# Reading a ratio plot: where the linear law for stripe wander holds

A block copolymer film forms parallel standing stripes, and thermal motion makes each one wander sideways. For a stripe of length $L$ with both ends held, in a very wide pattern, the displacement at its middle has the variance $DL/4$, where $D$ is set by temperature and stiffness. Real patterns have edges. The curves below come from a harmonic elastic model in equilibrium, with rough, illustrative values for a film of period 28 nm at 500 K. They follow the central stripe of a pattern of finite width $W$.

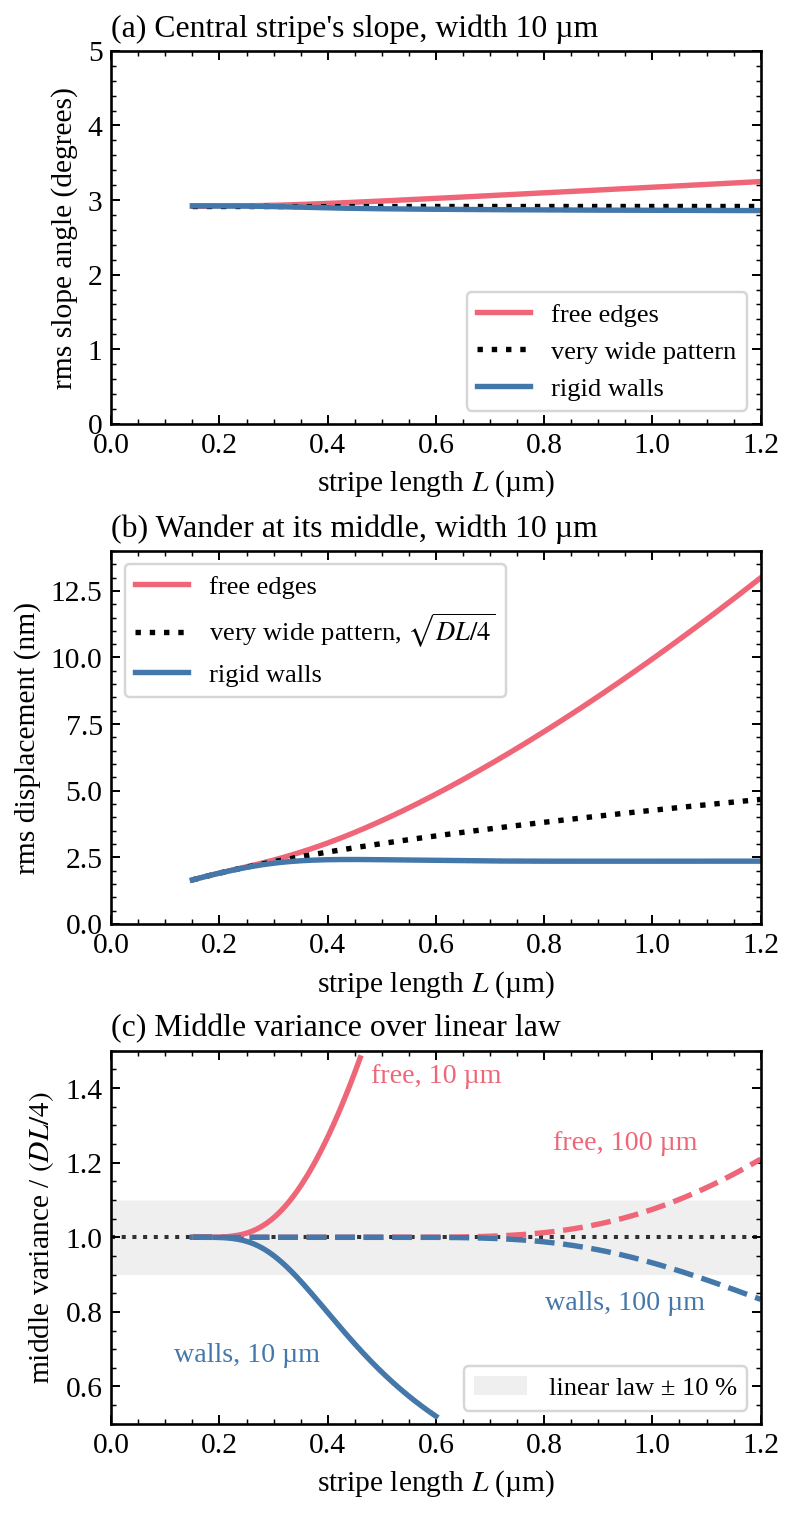

## 1. Choose the quantity before judging the formula

Compare the salmon and dotted curves at the right edge of (a), then of (b). Free edges raise the rms slope by about a tenth, but they nearly triple the rms displacement. Waves of all lengths contribute equally to the slope, so the many short ones dominate it. The displacement is dominated by the longest waves, and these feel the edges first. A wide-pattern formula can therefore serve well for orientation and fail for position in the same film.

## 2. Translate the tolerance

Panel (c) divides the variance by $DL/4$, so a perfect formula gives 1. The grey band allows 10% in variance, which is only about 5% in rms displacement. To move from (b) to (c), divide a curve by the dotted one and square the result. For free edges at $L=1.2$ µm this gives $(13/4.7)^2\approx7.7$, far above the top of (c).

## 3. Read the exits from the band

Follow the two dashed curves, for $W=100$ µm. One leaves through the top and the other through the bottom, both near $L=1.05$ µm. Free edges and rigid walls are opposite extremes, yet they give almost the same limit. Within the band, you need to know how far away the edge is, but hardly what kind of edge it is.

The reason is the reach of a bend. A wave of length $2L$ along the stripe drags its neighbours with it out to a distance of about

$$\ell=\frac{L^2}{\pi^2\lambda},$$

where $\lambda=3.16$ nm is the length that compares bending with compression stiffness. At the dashed exits, $\ell\approx35$ µm, while the edge is 50 µm from the central stripe. The disturbance must travel to the edge and back, so the error starts out proportional to $e^{-W/\ell}$. Free edges give it a plus sign, rigid walls a minus sign.

## 4. Turn one exit into a rule

Only the ratio $W/\ell$ matters, so the permitted length grows as $\sqrt W$:

$$L_{\max}\approx1.9\sqrt{\lambda W}\approx1.05\ \text{µm}\,\sqrt{\frac{W}{100\ \text{µm}}}.$$

Test this on the solid curves, for which $W$ is ten times smaller. Read the length at which they leave the band and multiply it by $\sqrt{10}\approx3.2$. You should land on the dashed exits.

## 5. Ask what a stricter tolerance costs

Suppose you need 1% instead of 10%. The exponential must shrink tenfold, so $W/\ell$ has to rise by $\ln10\approx2.3$, from about 2.9 to 5.2. Since $\ell\propto L^2$, the permitted length falls only by the factor $\sqrt{2.9/5.2}\approx0.75$. For the 100 µm pattern that means about 0.8 µm, where the dashed curves are just parting from the line at 1. Ten times the accuracy costs a quarter of the length.

## The range

Use $DL/4$ for the central stripe, to within 10% in variance, from the shortest length drawn (0.15 µm) up to $L_{\max}$. Three conditions go with this:

- **Position in the pattern.** A stripe at a free edge has neighbours on one side only. Its variance is twice the linear law even when the pattern is very wide.
- **Fit between walls.** The rigid-wall curves assume that the stripes fit at their natural period.
- **Model.** At these widths, nonlinear elasticity begins to matter across the stripes, so treat $L_{\max}$ as a harmonic estimate, not a sharp boundary.

Beyond $L_{\max}$, the kind of edge decides which way to correct. In (b), the free-edge curve steepens, while the rigid-wall curve levels off: there, a longer stripe hardly wanders any further.